# Curling and the coherence radius

**Lecturer:** Take a ferromagnetic body magnetised uniformly along $+\hat z$ and apply a field along $-\hat z$. We want the field at which the uniform state stops being an energy minimum, for two ways of leaving it. In coherent rotation all moments tilt together. In curling they tilt around the axis in circles.

**Student:** Before any algebra, what exactly are you assuming?

**Lecturer:** These premises.

- The magnetisation is $\mathbf M=M_s\mathbf m$ with $|\mathbf m|=1$, and $M_s$, the exchange stiffness $A$ and the anisotropy constant $K$ are uniform.
- The body is an infinitely long circular cylinder with axis $z$, or a sphere. Both have radius $R$.
- The anisotropy is uniaxial along $z$, with energy density $K(m_x^2+m_y^2)$.
- There is no surface anisotropy, and thermal agitation is left out.
- The applied field is $-H\hat z$, so positive $H$ opposes the magnetisation. Fields $H$ and $M_s$ are in A/m.

The energy is

$$E=\int_V\Big[A|\nabla\mathbf m|^2+K(m_x^2+m_y^2)+\mu_0M_sH\,m_z-\tfrac12\mu_0M_s\,\mathbf m\cdot\mathbf H_d\Big]dV .$$

Here $|\nabla\mathbf m|^2$ is the sum of the squared gradients of the three components, and $\mathbf H_d$ is the stray field of the magnetisation. For the cylinder, we take states periodic along $z$ and integrate over one period.

**Student:** The stray field depends on the whole magnetisation pattern. How will you expand that?

**Lecturer:** With two facts of magnetostatics. The map from $\mathbf M$ to $\mathbf H_d$ is linear, and it obeys reciprocity: $\int\mathbf M_1\cdot\mathbf H_d[\mathbf M_2]\,dV=\int\mathbf M_2\cdot\mathbf H_d[\mathbf M_1]\,dV$.

For uniform magnetisation along $z$ the stray field inside is $-NM_s\hat z$. For uniform transverse magnetisation the factor is $N_\perp$. The three demagnetising factors add to 1, so $N+2N_\perp=1$. The long cylinder has no end charges, hence $N=0$ and $N_\perp=1/2$. The sphere has $N=N_\perp=1/3$ by symmetry.

## The energy to second order

**Lecturer:** Let $\mathbf u=(m_x,m_y)$ be a small transverse tilt. The length constraint gives $m_z=\sqrt{1-u^2}=1-\tfrac12u^2+\dots$ Now collect terms up to second order.

- Exchange gives $A|\nabla\mathbf u|^2$. The gradient of $m_z$ is already second order, so its square is fourth order.
- Anisotropy gives $Ku^2$.
- The applied field gives $-\tfrac12\mu_0M_sH\,u^2$, apart from a constant.
- The stray field gives two terms. The change of magnetisation is $\delta\mathbf M=M_s(\mathbf u-\tfrac12u^2\hat z)$.

By reciprocity, the cross term between $\delta\mathbf M$ and the uniform state is counted twice:

$$-\mu_0\int\delta\mathbf M\cdot(-NM_s\hat z)\,dV=-\tfrac12\mu_0NM_s^2\int u^2\,dV .$$

The self term is $-\tfrac12\mu_0M_s\int\mathbf u\cdot\mathbf h\,dV$, where $\mathbf h$ is the stray field of $M_s\mathbf u$.

**Student:** I see no first-order term. Did you drop it?

**Lecturer:** It vanishes. The applied field and the uniform stray field point along $z$, so $\mathbf u$ has no product with them, and the uniform state has no gradients. The uniform state is therefore stationary at every $H$, and the second-order terms decide.

Define

$$H_K=\frac{2K}{\mu_0M_s},\qquad a=\frac{2A}{\mu_0M_s}.$$

Then

$$E_2=\frac{\mu_0M_s}{2}\int_V\Big[a|\nabla\mathbf u|^2+(H_K-NM_s-H)u^2-\mathbf u\cdot\mathbf h\Big]dV .$$

For a given pattern $\mathbf u$, this falls linearly with $H$ and crosses zero at

$$H[\mathbf u]=H_K-NM_s+\frac{a\int|\nabla\mathbf u|^2dV-\int\mathbf u\cdot\mathbf h\,dV}{\int u^2\,dV}.\tag{1}$$

Beyond $H[\mathbf u]$, a sufficiently small tilt of that shape lowers the energy, so the uniform state is unstable.

**Student:** I was expecting Brown's equations. Where are they?

**Lecturer:** They are the condition that $E_2$ be stationary against changes of $\mathbf u$. Vary $\mathbf u$, integrate the exchange term by parts, and use reciprocity for the stray term:

$$\delta E_2=\mu_0M_s\left\{\int_V\delta\mathbf u\cdot\big[-a\nabla^2\mathbf u+(H_K-NM_s-H)\mathbf u-\mathbf h_\perp\big]dV+a\oint\delta\mathbf u\cdot\frac{\partial\mathbf u}{\partial n}\,dS\right\}.$$

Since $\delta\mathbf u$ is arbitrary, both brackets vanish:

$$a\nabla^2\mathbf u+\mathbf h_\perp=(H_K-NM_s-H)\,\mathbf u,\qquad \frac{\partial\mathbf u}{\partial n}=0\ \text{on the surface.}\tag{2}$$

These are the linearised Brown equations. Here $\mathbf h_\perp$ is the part of $\mathbf h$ in the $xy$ plane. Multiplying (2) by $\mathbf u$ and integrating gives back (1), so a solution of (2) has its nucleation field at $H=H[\mathbf u]$.

## Two ways to save energy

**Student:** Formula (1) has two costs on top of $H_K-NM_s$. Can either be negative?

**Lecturer:** No. The exchange integral is a sum of squares. The stray integral is non-negative too, because $-\int_V\mathbf M\cdot\mathbf H_d\,dV=\int|\mathbf H_d|^2dV$, with the right side taken over all space (per period for the cylinder). Each of our two modes removes one cost.

Coherent rotation has uniform $\mathbf u$. Exchange costs nothing, and $\mathbf h=-N_\perp M_s\mathbf u$. Equation (2) then gives

$$H_{\rm coh}=H_K+(N_\perp-N)M_s .\tag{3}$$

For the cylinder this is $H_K+M_s/2$, and for the sphere it is $H_K$.

**Student:** And to remove the other cost, I need a tilt without magnetic charges.

**Lecturer:** Yes. Take

$$\mathbf u=f\,\hat{\boldsymbol\varphi},$$

where $f$ does not depend on the azimuth $\varphi$. Let $\rho$ be the distance from the axis. The volume charge is proportional to $\nabla\cdot\mathbf u=\rho^{-1}\partial f/\partial\varphi=0$. The surface charge is proportional to $\mathbf u\cdot\hat n$, which vanishes because $\hat{\boldsymbol\varphi}$ is tangent to both surfaces. With no charges, $\mathbf h=0$.

**Student:** Then why does $-NM_s$ survive in (1)? You just told me the stray field is gone.

**Lecturer:** The stray field of the *tilt* is gone. The uniform background still produces $-NM_s\hat z$, and that field acts against the magnetisation just as $-H\hat z$ does. It helps every mode equally.

**Student:** Fine. Let me choose $f$ constant, so that the tilt angle is the same everywhere. Isn't that the cheapest swirl?

**Lecturer:** Compute its exchange energy. From $u_x=-f\sin\varphi$ and $u_y=f\cos\varphi$ we get

$$|\nabla\mathbf u|^2=|\nabla f|^2+\frac{f^2}{\rho^2}.\tag{4}$$

The second term is the price of turning the direction as you go round the axis. For constant $f$ its integral contains $\int d\rho/\rho$, which diverges at the axis. So $f$ has to go to zero there.

**Student:** Then $f=\rho$.

**Lecturer:** That is a legitimate trial. In the cylinder, (4) gives $|\nabla\mathbf u|^2=2$, and the ratio of the integrals is

$$\frac{\int_0^R2\rho\,d\rho}{\int_0^R\rho^3\,d\rho}=\frac{4}{R^2}.$$

The same trial in the sphere gives $5/R^2$. We can do better by minimising the ratio.

## The best swirl

**Lecturer:** Write the minimum of the ratio as $\kappa^2$:

$$\kappa^2=\min_f\frac{\int(|\nabla f|^2+f^2/\rho^2)\,dV}{\int f^2\,dV}.$$

Stationarity gives

$$\nabla^2f-\frac{f}{\rho^2}+\kappa^2f=0,\qquad\frac{\partial f}{\partial n}=0\ \text{on the surface.}\tag{5}$$

This is (2) for a swirl, since $\nabla^2(f\hat{\boldsymbol\varphi})=\hat{\boldsymbol\varphi}(\nabla^2f-f/\rho^2)$ and $\hat{\boldsymbol\varphi}$ does not change along the surface normal.

**Student:** In the cylinder, might the swirl do better by varying along the wire?

**Lecturer:** Any variation along $z$ adds the non-negative term $(\partial f/\partial z)^2$ to the numerator. Expand $f$ in Fourier modes along $z$: a mode of wave number $k$ has its ratio raised by $k^2$, and the total ratio is a weighted mean of the ratios of the modes. The minimum therefore has $k=0$ and $f=f(\rho)$. Equation (5) becomes Bessel's equation of order one,

$$f''+\frac{f'}{\rho}-\frac{f}{\rho^2}+\kappa^2f=0,$$

whose solution regular on the axis is $f=J_1(\kappa\rho)$. The surface condition is $J_1'(\kappa R)=0$. With $\kappa=q/R$, the minimum belongs to the smallest positive root, $q=$ 1.841.

**Student:** Why not $\kappa=0$? A zero eigenvalue would make curling free.

**Lecturer:** The numerator contains $f^2/\rho^2$, so it is positive unless $f$ vanishes everywhere. Zero is excluded. As a check, your trial $f=\rho$ gave $q^2=4$, and the minimum is 3.39, which is lower, as it must be.

**Student:** The sphere has a polar angle as well. What settles the shape there?

**Lecturer:** Expand $f=\sum_{l\ge1}g_l(r)P_l^1(\cos\theta)$. The function $f\cos\varphi$ is then a sum of spherical harmonics of order one, for which the angular part of the gradient contributes $l(l+1)/r^2$. The terms are orthogonal, so the total ratio is a weighted mean of the ratios

$$\frac{\int_0^R\big[r^2g_l'^2+l(l+1)g_l^2\big]dr}{\int_0^Rr^2g_l^2\,dr}.$$

For a fixed radial function this grows with $l$, so the minimum has $l=1$ and $f=g(r)\sin\theta$. The radial equation is

$$g''+\frac{2g'}{r}-\frac{2g}{r^2}+\kappa^2g=0,$$

with regular solution $g=j_1(\kappa r)$, the spherical Bessel function. The surface condition $j_1'(\kappa R)=0$ has smallest positive root $q=\kappa R=$ 2.082. Its square, 4.33, lies below the trial value 5.

Put $\mathbf h=0$ and the exchange ratio $q^2/R^2$ into (1):

$$\boxed{H_{\rm curl}=\frac{2K}{\mu_0M_s}-NM_s+\frac{2Aq^2}{\mu_0M_sR^2}}\tag{6}$$

## Which mode goes first?

**Student:** A thicker body contains more material to reverse. Why does your field go down with $R$?

**Lecturer:** We are comparing energies per tilted volume. A swirl has to turn its direction around the axis. In a thicker body the same turn is spread over a longer path, so the squared gradient falls as $1/R^2$. The stray-field cost of coherent rotation depends on shape and not on size. Subtract (3) from (6):

$$H_{\rm curl}-H_{\rm coh}=\frac{2Aq^2}{\mu_0M_sR^2}-N_\perp M_s .$$

This is negative for $R>R_{\rm coh}$, where

$$\boxed{R_{\rm coh}=q\sqrt{\frac{2}{N_\perp}}\;\ell,\qquad \ell=\sqrt{\frac{A}{\mu_0M_s^2}}}\tag{7}$$

Note the convention: $\ell$ has no factor 2 under the root. For the cylinder, $N_\perp=1/2$ gives $R_{\rm coh}=2q\ell$, which is 3.68 $\ell$. For the sphere, $N_\perp=1/3$ gives $R_{\rm coh}=\sqrt6\,q\ell$, which is 5.10 $\ell$.

**Student:** The anisotropy has disappeared. Surely a strong easy axis changes the balance between the modes?

**Lecturer:** It raises both fields by the same $H_K$, because the anisotropy term in $E_2$ depends on $\int u^2dV$ and not on the pattern. It shifts the fields and leaves their crossing in place. The background term $-NM_s$ cancels for the same reason.

**Student:** Then consider a sphere with $K=0$ and $R>R_{\rm coh}$. Equation (3) gives $H_{\rm coh}=0$, so $H_{\rm curl}$ is negative. What is a negative nucleation field?

**Lecturer:** By our sign convention it is a field along $+\hat z$. As you reduce the field that holds the sphere uniform, curling makes the uniform state unstable before you reach zero.

**Student:** Last objection. You compared two modes. What if a third goes earlier?

**Lecturer:** Then the uniform state is lost earlier. What we have proved is that it cannot be an energy minimum beyond the smaller of $H_{\rm coh}$ and $H_{\rm curl}$. In the other direction, both costs in (1) are non-negative, so no pattern has a threshold below $H_K-NM_s$. For the cylinder the first instability therefore lies between $H_K$ and the smaller of our two fields.

## A nickel wire in porous alumina

**Student:** Now give me numbers. Nickel wires in the pores of an alumina film, radius 20 to 100 nm.

**Lecturer:** We model one wire as an infinite cylinder and leave out the fields of its neighbours. The oxide is taken as non-magnetic. The compiled spin moment of fcc nickel is 0.57 $\mu_B$ per atom (Ekholm 2018), and the model uses it as the full moment. The other parameters are assumed: a volume per atom of 0.011 nm³, an exchange stiffness of 8 × 10⁻¹² J/m, and a uniaxial constant of 5000 J/m³ with its easy axis along the wire.

Moment divided by volume gives $M_s=$ 4.81 × 10⁵ A/m, or $\mu_0M_s=$ 0.604 T. Hence $\ell=$ 5.25 nm, and (7) gives

$R_{\rm coh}=$ 19.3 nm.

**Student:** So the thinnest wire is already above the coherence radius.

**Lecturer:** In this model, yes, and so are all the thicker ones. The anisotropy contributes $\mu_0H_K=$ 20.8 mT. Equations (3) and (6) with $N=0$ give:

| Radius (nm) | $\mu_0H_{\rm curl}$ (mT) | $\mu_0H_{\rm coh}$ (mT) |
|---|---|---|
| 20 | 303 | 323 |
| 50 | 66.0 | 323 |
| 100 | 32.1 | 323 |

**Student:** The right column never moves, while the left one falls towards the anisotropy field.

**Lecturer:** That is (3) and (6) side by side. The stray-field cost is fixed by the shape, and the exchange cost falls as $1/R^2$. For the model wire of radius 50 nm, the uniform state is therefore unstable once the reverse field exceeds 66.0 mT, well before coherent rotation would set in at 323 mT.

Curling is compared with coherent rotation in the plot, which shows both nucleation fields of the model wire against its radius, with $\mu_0M_s=$ 0.604 T, $A=$ 8 × 10⁻¹² J/m and $K=$ 5000 J/m³ held fixed. The curves cross at $R_{\rm coh}=$ 19.3 nm. In thicker wires curling has the lower field, which falls steeply at first and then levels off towards $\mu_0H_K$.

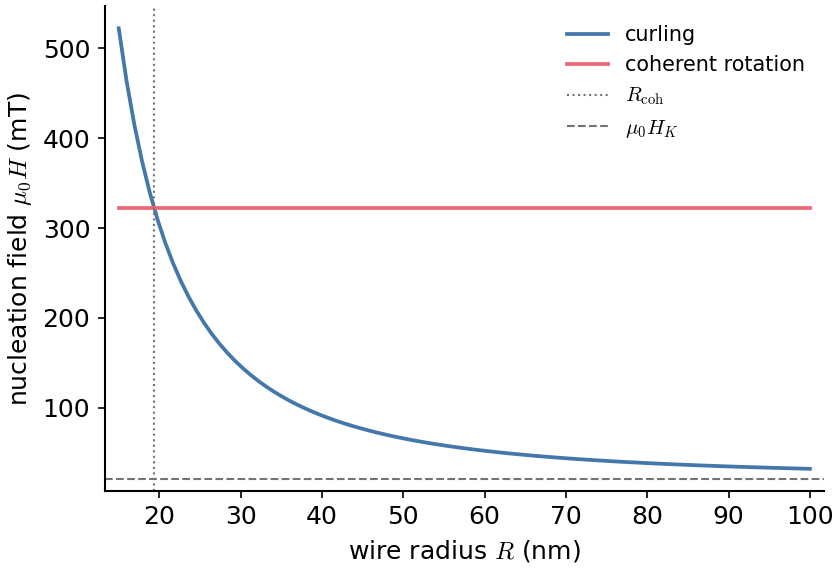

